# Developer depletion as a series resistance

A resist that dissolves in aqueous base consumes the base that dissolves it. The liquid at the surface is therefore weaker than the bath, and the dissolution rate depends on how fast fresh base arrives. This guide derives that rate twice. At each **Predict** line, cover the text below it and write down your answer before you go on.

## The model and its symbols

A flat film of a model i-line resist, uniformly exposed, lies in a gently stirred bath of developer. The coordinate $z$ points from the resist surface ($z=0$) into the liquid. Concentrations are amounts of base per volume of liquid, and all fluxes are counted as positive towards the resist.

- $c_b$ is the base concentration in the bath, and $c_s$ is that in the liquid at the surface.
- $R$ is the speed at which the surface recedes. The surface law is $R=k\,c_s$.
- $c_a$ is the amount of base consumed per unit volume of resist dissolved.
- $h$ is the transfer coefficient of the boundary layer, a speed. It is defined by the flux $h(c_b-c_s)$ that the layer delivers.

The worked example uses these values:

| Quantity | Value | Status |
|---|---|---|
| bath concentration $c_b$ | 260 mol/m³ | given |
| resist thickness $L$ | 4 µm | given |
| base consumption $c_a$ | 4000 mol/m³ | assumed |
| diffusion coefficient of the base $D$ | 1000 µm²/s | assumed |
| thickness of the unstirred liquid film $\delta$ | 50 µm | assumed |
| rate without depletion $R_0=k\,c_b$ | 200 nm/s | assumed |

All numbers below are results of this model.

**Predict.** Which combination of $k$, $c_a$ and $h$ is a pure number?

The product $k c_s$ is a speed, so $k$ is a speed per concentration. Multiplying by the concentration $c_a$ gives a speed, and dividing by the speed $h$ gives a pure number:

$$\sigma=\frac{k\,c_a}{h}.$$

The result to be derived is

$$R=\frac{k\,c_b}{1+k\,c_a/h}=\frac{R_0}{1+\sigma}.$$

## Route 1: balance the fluxes at the surface

**Step 1: demand.** In a unit of time, a unit area of surface loses the resist volume $R$. This takes up base at the rate

$$J_{\text{demand}}=R\,c_a=k\,c_a\,c_s .$$

**Step 2: supply.** The boundary layer delivers

$$J_{\text{supply}}=h\,(c_b-c_s).$$

**Predict.** Demand rises with $c_s$ and supply falls with it. What fixes $c_s$?

**Step 3: steady state.** If supply exceeded demand, base would accumulate at the surface and $c_s$ would rise. If demand exceeded supply, $c_s$ would fall. In the steady state the two are equal:

$$h\,(c_b-c_s)=k\,c_a\,c_s .$$

Collect the terms in $c_s$:

$$h\,c_b=(h+k\,c_a)\,c_s\quad\Rightarrow\quad c_s=\frac{c_b}{1+k\,c_a/h}.$$

**Step 4: rate.** Insert this into $R=k\,c_s$:

$$R=\frac{k\,c_b}{1+k\,c_a/h}.$$

**Where the resistances are.** Split the bath concentration into the drop across the liquid and the part left at the surface:

$$c_b=(c_b-c_s)+c_s .$$

**Predict.** Write each part as $R$ times something.

Since $R\,c_a=h(c_b-c_s)$, the first part is $R\,c_a/h$. Since $R=k\,c_s$, the second is $R/k$. Hence

$$c_b=R\left(\frac{c_a}{h}+\frac1k\right).$$

This has the form of Ohm's law for two resistors in series. The concentration $c_b$ plays the part of the voltage, $R$ that of the current, $c_a/h$ is the transport resistance and $1/k$ the surface resistance. Their ratio is $\sigma$.

## Route 2: follow the fate of single base particles

This route uses neither the transfer law nor a flux balance at the surface. It asks how likely a particle that leaves the bath is to be consumed before it returns.

**Step 1: the layers.** Let the liquid next to the resist be an unstirred film of thickness $\delta$. Divide it into layers $n=0,1,\dots,N$ with spacing $a=\delta/N$ and $N\ge2$. Layer 0 touches the resist, and layer $N$ belongs to the stirred bath. A particle hops to each neighbouring layer at the rate $\nu$. The mean square displacement along $z$ grows as $2\nu a^2t$, and diffusion requires $2Dt$, so

$$\nu=\frac{D}{a^2}.$$

**Step 2: the surface.** From layer 0 a particle can hop outwards at the rate $\nu$ or be consumed at a rate $\kappa$.

**Predict.** Which $\kappa$ reproduces the surface law?

At concentration $c_0$, layer 0 holds the amount $a\,c_0$ per unit area, so it loses $\kappa\,a\,c_0$ per unit area and time. The surface law requires $k\,c_a\,c_0$. Therefore

$$\kappa=\frac{k\,c_a}{a}.$$

**Step 3: the chance of being consumed.** Let $q_n$ be the probability that a particle now in layer $n$ is consumed before it reaches layer $N$. A particle in layer $N$ is back in the bath, so $q_N=0$. In the layers between, both hops are equally likely:

$$q_n=\tfrac12\,(q_{n-1}+q_{n+1}),\qquad 0<n<N .$$

**Predict.** What is the shape of $q_n$ as a function of $n$?

The equation says $q_{n+1}-q_n=q_n-q_{n-1}$. Equal steps make a straight line, and with $q_N=0$ it is

$$q_n=q_0\left(1-\frac nN\right).$$

**Step 4: close the line at the surface.** The next event in layer 0 is consumption with probability $\kappa/(\kappa+\nu)$, and otherwise a hop to layer 1:

$$q_0=\frac{\kappa+\nu\,q_1}{\kappa+\nu}.$$

Insert $q_1=q_0(1-1/N)$ and multiply out:

$$q_0\,(\kappa+\nu)=\kappa+\nu\,q_0-\frac{\nu}{N}\,q_0
\quad\Rightarrow\quad q_0=\frac{\kappa}{\kappa+\nu/N}.$$

**Step 5: count the arrivals.** Layer $N$ holds $a\,c_b$ per unit area, so particles enter layer $N-1$ at the rate $\nu\,a\,c_b$ per unit area. Each of them is consumed with probability $q_{N-1}=q_0/N$. In the steady state the consumption per unit area and time is

$$J=\nu\,a\,c_b\,\frac{q_0}{N}=c_b\,\frac{(\nu a/N)\,(\kappa a)}{\kappa a+\nu a/N}.$$

**Predict.** Two speeds appear here, $\kappa a$ and $\nu a/N$. What are they in the original symbols?

Step 2 gives $\kappa a=k\,c_a$. Step 1 gives $\nu a/N=D/(aN)=D/\delta$. The number of layers has dropped out.

To identify $D/\delta$, consider a film whose two faces are held at $c_b$ and $c_s$. Its steady profile is a straight line, and Fick's law gives the flux $D(c_b-c_s)/\delta$. By the definition of the transfer coefficient, $h=D/\delta$. So

$$J=c_b\,\frac{h\,k\,c_a}{k\,c_a+h}.$$

**Step 6: from base to resist.** Each unit of base consumed removes the resist volume $1/c_a$, hence

$$R=\frac{J}{c_a}=\frac{h\,k\,c_b}{h+k\,c_a}=\frac{k\,c_b}{1+k\,c_a/h}.$$

This agrees with Route 1. The second route also gives $\sigma$ a meaning in terms of chance: a particle at the surface is consumed before it escapes to the bath with probability

$$q_0=\frac{\sigma}{1+\sigma}.$$

## What each route assumes

**Both routes** share these premises:

1. The surface rate is proportional to the local base concentration.
2. The consumption $c_a$ is a constant.
3. The bath stays at $c_b$.
4. Concentrations vary along $z$ alone.
5. The liquid film is in a steady state.
6. The motion of the surface is left out of the base balance.

**Route 1** adds a transfer law that is linear in $c_b-c_s$, with $h$ independent of $R$. It doesn't ask how the liquid produces $h$. Its balance also survives a change of surface law. For $R=k\,c_s^m$ with $m>0$, where $k$ now has other units, the same split of $c_b$ gives

$$c_b=\left(\frac Rk\right)^{1/m}+\frac{R\,c_a}{h}.$$

**Route 2** adds a picture of the liquid: an unstirred film in which base moves as one neutral species by independent random hops. In return, it obtains the transport resistance from $D$ and $\delta$. It needs the linear surface law at an earlier stage, because $\kappa$ must be the same for every particle, however many others are present.

Premises 5 and 6 can be checked within the film model.

### Check of the steady state

Let $u(z,t)$ be the deviation of the concentration from its steady profile. It obeys the diffusion equation, with $u=0$ at $z=\delta$ and $D\,\partial u/\partial z=k\,c_a\,u$ at $z=0$. Try

$$u=\sin\!\left[x\left(1-\frac z\delta\right)\right]e^{-t/\tau},\qquad \tau=\frac{\delta^2}{D\,x^2}.$$

The condition at the surface becomes

$$x\cos x+\sigma\sin x=0 .$$

For $0<x\le\pi/2$ the left side is positive. At $x=\pi$ it is negative. The smallest root therefore lies between $\pi/2$ and $\pi$, and it belongs to the slowest decay.

In the example $\tau$ is 0.904 s. Clearing the resist at the steady rate takes 23.1 s. The decay time is less than a tenth of the clearing time.

### Check of the fixed surface

Suppose that dissolved resist keeps its volume when it enters the liquid, and that the film of thickness $\delta$ travels with the surface.

**Predict.** Seen from the receding surface, which way does the liquid move?

It moves away from the surface at speed $R$ and carries base with it. The net flux towards the surface is the same at every $z$ and must cover the consumption:

$$D\frac{dc}{dz}-R\,c=R\,c_a .$$

Separate the variables and integrate across the film, with $h=D/\delta$ and $c_s=R/k$:

$$\frac Rh=\ln\frac{c_a+c_b}{c_a+R/k}.$$

Because $\ln v\le v-1$, the right side is smaller than $(c_b-c_s)/c_a$, which is the value for a fixed surface. The moving surface thus lowers the rate. When $c_b/c_a$ tends to zero at fixed $c_s/c_b$, the ratio of the two expressions tends to 1, and the balance of Route 1 returns. In the example, the root of this equation lies 0.80 % below the series formula.

## Reading the result

**Predict.** Let $k$ grow without bound. Does $R$ grow without bound too?

It doesn't. Write $R=c_b/(1/k+c_a/h)$ and let $1/k$ vanish:

$$R_{\lim}=\frac{h\,c_b}{c_a}.$$

This is the transport limit. The surface concentration tends to zero, and every further gain in surface reactivity is lost to depletion. In the opposite limit, $\sigma\to0$, the rate tends to $R_0=k\,c_b$.

The rate follows the depletion-free line while $R_0$ is small, bends away from it as $R_0$ approaches $R_{\lim}$, and then levels off towards the transport limit. The plot shows $R$ against $R_0=k\,c_b$ as $k$ varies, with $c_b$ = 260 mol/m³, $c_a$ = 4000 mol/m³ and $h$ = 20 µm/s held fixed.

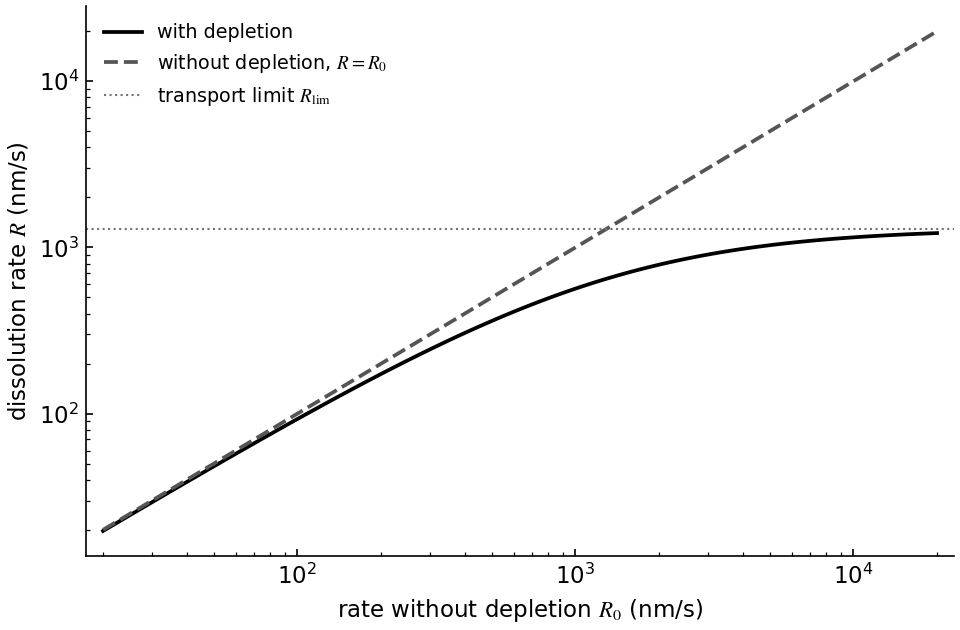

For the example:

| Quantity | Value |
|---|---|
| $h=D/\delta$ | 20 µm/s |
| $\sigma=k\,c_a/h$ | 0.154 |
| $c_s/c_b=1/(1+\sigma)$ | 0.867 |
| $R$ | 173 nm/s |
| $R_{\lim}$ | 1300 nm/s |
| clearing time without depletion, $L/R_0$ | 20 s |
| clearing time with depletion, $L/R$ | 23.1 s |

**Predict.** Would a stronger developer reduce the depletion, measured by $c_s/c_b$?

Within the model it would not. The ratio $c_s/c_b=1/(1+\sigma)$ doesn't contain $c_b$. Doubling $c_b$ doubles $R$ and leaves the shares of the two resistances as they were.

**Predict.** By what fraction does $R$ change when stirring raises $h$ by a small fraction?

Differentiate $\ln R$ with respect to $\ln h$ at fixed $k$, $c_a$ and $c_b$:

$$\frac{\partial\ln R}{\partial\ln h}=\frac{\sigma}{1+\sigma}.$$

This is the share of the transport resistance in the total, and also the probability $q_0$ of Route 2. In the example it equals 0.133.

## Problems with answers

**1. Loss of contrast.** A wide unexposed area has an assumed depletion-free rate of 2 nm/s, with the same $c_a$ and $h$. Compare the ratio of exposed to unexposed rates with and without depletion.

*Answer.* Mark the unexposed area by a prime. Then

$$\frac{R}{R'}=\frac{R_0}{R_0'}\;\frac{1+\sigma'}{1+\sigma}.$$

As $\sigma>\sigma'$, the ratio falls. It is 100 without depletion and 86.8 with it. The faster area loses the larger fraction of its rate.

**2. Equal resistances.** For which depletion-free rate are the two resistances equal, and what is $R$ then?

*Answer.* Equality means $1/k=c_a/h$, so $R_0=k\,c_b=h\,c_b/c_a=R_{\lim}$. With $\sigma=1$, the actual rate is $R=R_{\lim}/2$.

**3. Separating the resistances.** The rate is $R_1$ at transfer coefficient $h$ and $R_2$ at $2h$, with all else unchanged. Find $R_0$ without knowing $c_a$ or $h$.

*Answer.* Dividing the series law by $R\,c_b$ gives

$$\frac1{R_1}=\frac1{R_0}+\frac1{R_{\lim}},\qquad \frac1{R_2}=\frac1{R_0}+\frac1{2R_{\lim}}.$$

Twice the second equation minus the first eliminates $R_{\lim}$:

$$\frac1{R_0}=\frac2{R_2}-\frac1{R_1}.$$

In the example, the model gives $R_1$ = 173.3 nm/s and $R_2$ = 185.7 nm/s. The formula returns $R_0$ = 200 nm/s, the value assumed at the start.